\section*{Growth criterion for a facet in a crystallographic etch cavity}

\subsection*{1. Conventions and result}

\textbf{Geometry.} A cavity in a crystal is a prism with a convex polygonal cross-section. Each side of the polygon is a facet. Facets 1, 2, 3 follow one another along the wall.

\textbf{Normals.} The unit normals $\mathbf n_i$ point from the cavity into the solid. The angle between $\mathbf n_1$ and $\mathbf n_2$ is $a$, that between $\mathbf n_2$ and $\mathbf n_3$ is $b$, with $0<a<\pi$ and $0<b<\pi$.

\textbf{Rates.} Facet $i$ moves into the solid at normal speed $V_i>0$, uniform over the facet. Its orientation stays fixed. The facet lies on the line
\begin{equation}
\mathbf n_i\cdot\mathbf x=h_i(t),\qquad \frac{dh_i}{dt}=V_i .
\label{eq:line}
\end{equation}

\textbf{Frame.} Let $\boldsymbol\tau$ be the unit vector along facet 2, directed from facet 1 to facet 3. Convexity of the cavity fixes the signs in
\begin{equation}
\mathbf n_1=\cos a\,\mathbf n_2-\sin a\,\boldsymbol\tau,\qquad
\mathbf n_3=\cos b\,\mathbf n_2+\sin b\,\boldsymbol\tau .
\label{eq:frame}
\end{equation}

\textbf{Result.} The length $L$ of facet 2 obeys
\begin{equation}
\frac{dL}{dt}=\frac{V_1-V_2\cos a}{\sin a}+\frac{V_3-V_2\cos b}{\sin b}.
\label{eq:main}
\end{equation}
The facet expands if and only if the right side is positive.

\subsection*{2. Route A: velocities of the two corners}

Let $\mathbf r_A$ be the corner shared by facets 1 and 2, and $\mathbf r_B$ the corner shared by facets 2 and 3. Then
\begin{equation}
L=(\mathbf r_B-\mathbf r_A)\cdot\boldsymbol\tau .
\label{eq:length}
\end{equation}

\textbf{Corner B.} It lies on lines 2 and 3 at every instant. Differentiating (\ref{eq:line}) for both lines gives
\begin{equation}
\mathbf n_2\cdot\dot{\mathbf r}_B=V_2,\qquad \mathbf n_3\cdot\dot{\mathbf r}_B=V_3 .
\end{equation}
Insert $\mathbf n_3$ from (\ref{eq:frame}):
\begin{equation}
V_2\cos b+\sin b\;\boldsymbol\tau\cdot\dot{\mathbf r}_B=V_3
\quad\Rightarrow\quad
\boldsymbol\tau\cdot\dot{\mathbf r}_B=\frac{V_3-V_2\cos b}{\sin b}.
\label{eq:B}
\end{equation}

\textbf{Corner A.} It lies on lines 1 and 2, so $\mathbf n_2\cdot\dot{\mathbf r}_A=V_2$ and $\mathbf n_1\cdot\dot{\mathbf r}_A=V_1$. With $\mathbf n_1$ from (\ref{eq:frame}),
\begin{equation}
V_2\cos a-\sin a\;\boldsymbol\tau\cdot\dot{\mathbf r}_A=V_1
\quad\Rightarrow\quad
\boldsymbol\tau\cdot\dot{\mathbf r}_A=-\frac{V_1-V_2\cos a}{\sin a}.
\label{eq:A}
\end{equation}

\textbf{Difference.} The vector $\boldsymbol\tau$ is constant. The time derivative of (\ref{eq:length}) is therefore (\ref{eq:B}) minus (\ref{eq:A}), which is (\ref{eq:main}).

Each term of (\ref{eq:main}) is the speed at which one corner runs outward along facet 2. One corner may run inward while the facet still expands; the sum decides.

\subsection*{3. Route B: facet 2 as the cut through a wedge}

Take $a+b<\pi$. Extend lines 1 and 3 beyond facet 2 into the solid until they meet at the apex $\mathbf P$. Facet 2 is the base of a triangle with this apex. The length follows from the triangle's height, without corner velocities.

\textbf{Height.} Multiply the first relation of (\ref{eq:frame}) by $\sin b$, the second by $\sin a$, and add. The terms in $\boldsymbol\tau$ cancel:
\begin{equation}
\sin b\,\mathbf n_1+\sin a\,\mathbf n_3=\sin(a+b)\,\mathbf n_2 .
\end{equation}
Take the scalar product with $\mathbf P$, where $\mathbf n_1\cdot\mathbf P=h_1$ and $\mathbf n_3\cdot\mathbf P=h_3$. The height of the apex above facet 2 is
\begin{equation}
H=\mathbf n_2\cdot\mathbf P-h_2=\frac{h_1\sin b+h_3\sin a}{\sin(a+b)}-h_2 .
\label{eq:H}
\end{equation}

\textbf{Base.} The interior angles of the triangle at its base are $a$ and $b$. The foot of the height divides the base into the signed parts $H\cot a$ and $H\cot b$, so
\begin{equation}
L=H(\cot a+\cot b)=H\,\frac{\sin(a+b)}{\sin a\,\sin b}.
\label{eq:base}
\end{equation}

\textbf{Rate.} Differentiate (\ref{eq:H}) with $\dot h_i=V_i$ and insert it in (\ref{eq:base}):
\begin{equation}
\frac{dL}{dt}=\frac{\sin(a+b)}{\sin a\,\sin b}\,(V^*-V_2),\qquad
V^*=\frac{V_1\sin b+V_3\sin a}{\sin(a+b)} .
\label{eq:star}
\end{equation}
Multiplying out,
\begin{equation}
\frac{dL}{dt}=\frac{V_1}{\sin a}+\frac{V_3}{\sin b}-V_2(\cot a+\cot b),
\end{equation}
which is (\ref{eq:main}) term by term.

Here $V^*$ is the speed of the apex along $\mathbf n_2$. Facet 2 expands if and only if the apex of its neighbours outruns it, $V_2<V^*$.

\subsection*{4. What each route assumes}

\textbf{Both routes.} The problem is two-dimensional. Facets are straight, keep their orientation, and have one normal speed each at any instant. Facet 2 has the same two neighbours throughout the interval considered. The speeds may depend on time, since each derivation uses their instantaneous values. The chemistry enters through $V_1,V_2,V_3$ alone.

\textbf{Route A.} It needs $\sin a\neq0$ and $\sin b\neq0$, so that each corner is the intersection of two distinct directions. It sets no condition on $a+b$.

\textbf{Route B.} It needs in addition $a+b<\pi$, so that lines 1 and 3 meet on the solid side of facet 2. In return it gives the finite length (\ref{eq:base}) and the threshold $V^*$ directly.

\subsection*{5. Why slow planes take over}

\textbf{Slower than both neighbours.} Let $a+b<\pi$ and let $V_m$ be the smaller of $V_1$ and $V_3$. From (\ref{eq:star}),
\begin{equation}
V^*\ge V_m\,\frac{\sin a+\sin b}{\sin(a+b)}
=V_m\,\frac{\cos\frac{a-b}{2}}{\cos\frac{a+b}{2}}>V_m ,
\label{eq:min}
\end{equation}
because $|a-b|<a+b<\pi$. A facet with $V_2\le V_m$ therefore expands.

\textbf{Wide turning angle.} For $a+b\ge\pi$ write (\ref{eq:main}) as
\begin{equation}
\frac{dL}{dt}=\frac{V_1\sin b+V_3\sin a-V_2\sin(a+b)}{\sin a\,\sin b}.
\end{equation}
Now $\sin(a+b)\le0$, and the right side is positive for any positive rates.

\textbf{Consequence.} The slowest facet of the cavity expands at every stage, whatever its neighbours are at that stage. It cannot vanish. A facet that shrinks has $V_2>V^*>V_m$, so it is faster than at least one neighbour. With constant rates and unchanged neighbours it vanishes after the time $L/|dL/dt|$. The polygon thus loses fast facets and keeps its slowest one.

\textbf{Faster does not mean doomed.} For $V_1=V_3=V$ and $a=b<\pi/2$ the threshold is $V^*=V/\cos a$. A facet with $V<V_2<V/\cos a$ is faster than both neighbours and still expands.

\textbf{Opening of a corner.} A new facet of zero length may be placed at the corner between facets 1 and 3, whose normals differ by $\gamma<\pi$. Let its normal make the angle $\varphi$ with $\mathbf n_1$, $0<\varphi<\gamma$. With $a=\varphi$ and $b=\gamma-\varphi$, (\ref{eq:star}) says that it opens if
\begin{equation}
V(\varphi)<\frac{V_1\sin(\gamma-\varphi)+V_3\sin\varphi}{\sin\gamma}.
\label{eq:open}
\end{equation}

\textbf{Convex solid.} On a ridge of solid the neighbours tilt the other way, and $a,b$ in (\ref{eq:frame}) change sign. Route A then gives the negative of the right side of (\ref{eq:main}), as long as the three facets stay adjacent. For $a+b<\pi$, raising $V_2$ now raises $dL/dt$. The advantage of slow planes belongs to the convex cavity.

\subsection*{6. Silicon cavity etched by F atoms}

\textbf{Model.} A channel runs along $[1\bar10]$ in silicon. F atoms enter through its ends and etch each facet at a rate set by its orientation alone. Half of the cross-section has the facets $(001)$, $(111)$, $(110)$, $(11\bar1)$, $(00\bar1)$ in this order; inversion gives the other half. Facets of one family have equal rates and equal lengths. No further orientation satisfies (\ref{eq:open}).

\textbf{Angles.} In a cubic crystal the normals of $(001)$ and $(111)$ enclose $\alpha$ with $\cos\alpha=1/\sqrt3$ and $\sin\alpha=\sqrt{2/3}$, so $\alpha=$ 54.7$^\circ$. The normals of $(111)$ and $(110)$ enclose $\pi/2-\alpha=$ 35.3$^\circ$.

\textbf{The (100) family.} Both neighbours are $\{111\}$ facets at angle $\alpha$:
\begin{equation}
\dot L_{100}=\frac{2(V_{111}-V_{100}\cos\alpha)}{\sin\alpha}
=\sqrt6\,V_{111}-\sqrt2\,V_{100}.
\label{eq:L100}
\end{equation}
It expands if $V_{100}<\sqrt3\,V_{111}$.

\textbf{The (110) family.} Both neighbours are $\{111\}$ facets at angle $\pi/2-\alpha$:
\begin{equation}
\dot L_{110}=2\sqrt3\,V_{111}-2\sqrt2\,V_{110}.
\label{eq:L110}
\end{equation}
It expands if $V_{110}<\sqrt{3/2}\,V_{111}$.

\textbf{The (111) family, with (110) present.} The neighbours are one $\{100\}$ and one $\{110\}$ facet:
\begin{equation}
\dot L_{111}=\sqrt{\tfrac32}\,V_{100}+\sqrt3\,V_{110}-\tfrac{3}{\sqrt2}\,V_{111}.
\label{eq:L111a}
\end{equation}

\textbf{The (111) family, after (110) has vanished.} The neighbours are one $\{100\}$ facet at angle $\alpha$ and one $\{111\}$ facet at angle $\pi-2\alpha$, with $\cos(\pi-2\alpha)=1/3$ and $\sin(\pi-2\alpha)=2\sqrt2/3$:
\begin{equation}
\dot L_{111}=\sqrt{\tfrac32}\left(V_{100}-\frac{V_{111}}{\sqrt3}\right)+\frac{V_{111}}{\sqrt2}
=\sqrt{\tfrac32}\,V_{100}.
\label{eq:L111b}
\end{equation}
The rate $V_{111}$ cancels. The $\{111\}$ facets of the hexagon expand at any ratio of the two rates.

\textbf{Nearly equal rates.} Assumed rates are $V_{111}=$ 2.0 nm/s, $V_{100}=$ 2.2 nm/s and $V_{110}=$ 3.0 nm/s. The starting lengths are $L_{100}=$ 60 nm, $L_{111}=$ 60 nm and $L_{110}=$ 20 nm. All numbers below are results of this model.

\begin{center}
\begin{tabular}{lcc}
Family & Growth threshold (nm/s) & Assumed rate (nm/s)\\
\hline
$\{100\}$ & 3.46 & 2.2\\
$\{110\}$ & 2.45 & 3.0
\end{tabular}
\end{center}

The $\{100\}$ facets are faster than $\{111\}$ but lie below their threshold. By (\ref{eq:L100}) they lengthen at 1.79 nm/s. The $\{110\}$ facets lie above their threshold. By (\ref{eq:L110}) they shorten at 1.56 nm/s and vanish after
\begin{equation}
t_1=\frac{L_{110}(0)}{2\sqrt2\,V_{110}-2\sqrt3\,V_{111}},
\end{equation}
which is 12.8 s. Until then the $\{111\}$ facets lengthen at 3.65 nm/s, by (\ref{eq:L111a}). Afterwards they lengthen at 2.69 nm/s, by (\ref{eq:L111b}).

The plot below shows the threshold $V^*/V=1/\cos a$ for a facet between two neighbours of equal speed $V$ at equal angles $a$; the points are the $\{100\}$ and $\{110\}$ families at the assumed rates, with $V=V_{111}=$ 2.0 nm/s. A facet below the curve expands and one above it shrinks. Both families are faster than their $\{111\}$ neighbours, but $\{100\}$ lies below the curve and $\{110\}$ above it.

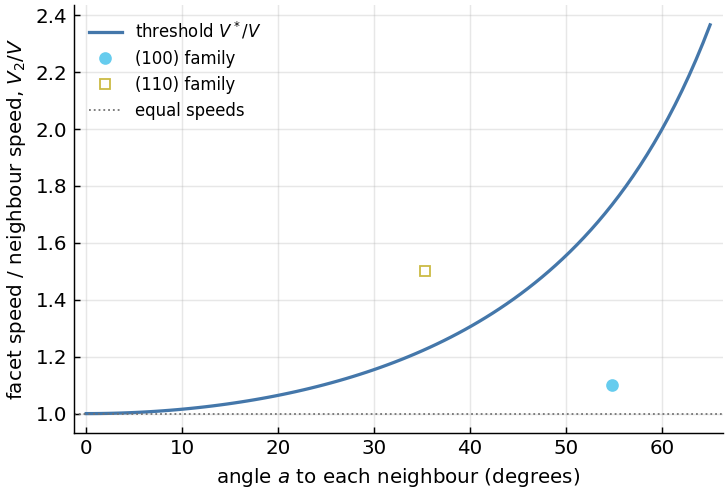

At 300 s the lengths are $L_{100}=$ 596 nm and $L_{111}=$ 881 nm.

\textbf{Share of the wall.} The hexagon has two $\{100\}$ and four $\{111\}$ facets. With $r=V_{100}/V_{111}<\sqrt3$ and constant rates, the $\{100\}$ share of the perimeter tends at long times to
\begin{equation}
f=\frac{\dot L_{100}}{\dot L_{100}+2\dot L_{111}}
=\frac{\sqrt3-r}{\sqrt3+(\sqrt3-1)\,r}.
\label{eq:share}
\end{equation}
Its derivative is
\begin{equation}
\frac{df}{dr}=-\frac{3}{\left[\sqrt3+(\sqrt3-1)\,r\right]^2}<0 .
\end{equation}
The slower the $\{100\}$ planes are relative to $\{111\}$, the larger their share. It tends to 1 as $r\to0$ and to 0 as $r\to\sqrt3$.

For the assumed rates the share is 0.253 at 300 s, and its long-time limit is 0.249. At exactly equal rates the limit is 0.297. Nearly equal rates therefore leave both families on the wall: neither satisfies the condition for shrinking, while the faster $\{110\}$ facets are removed.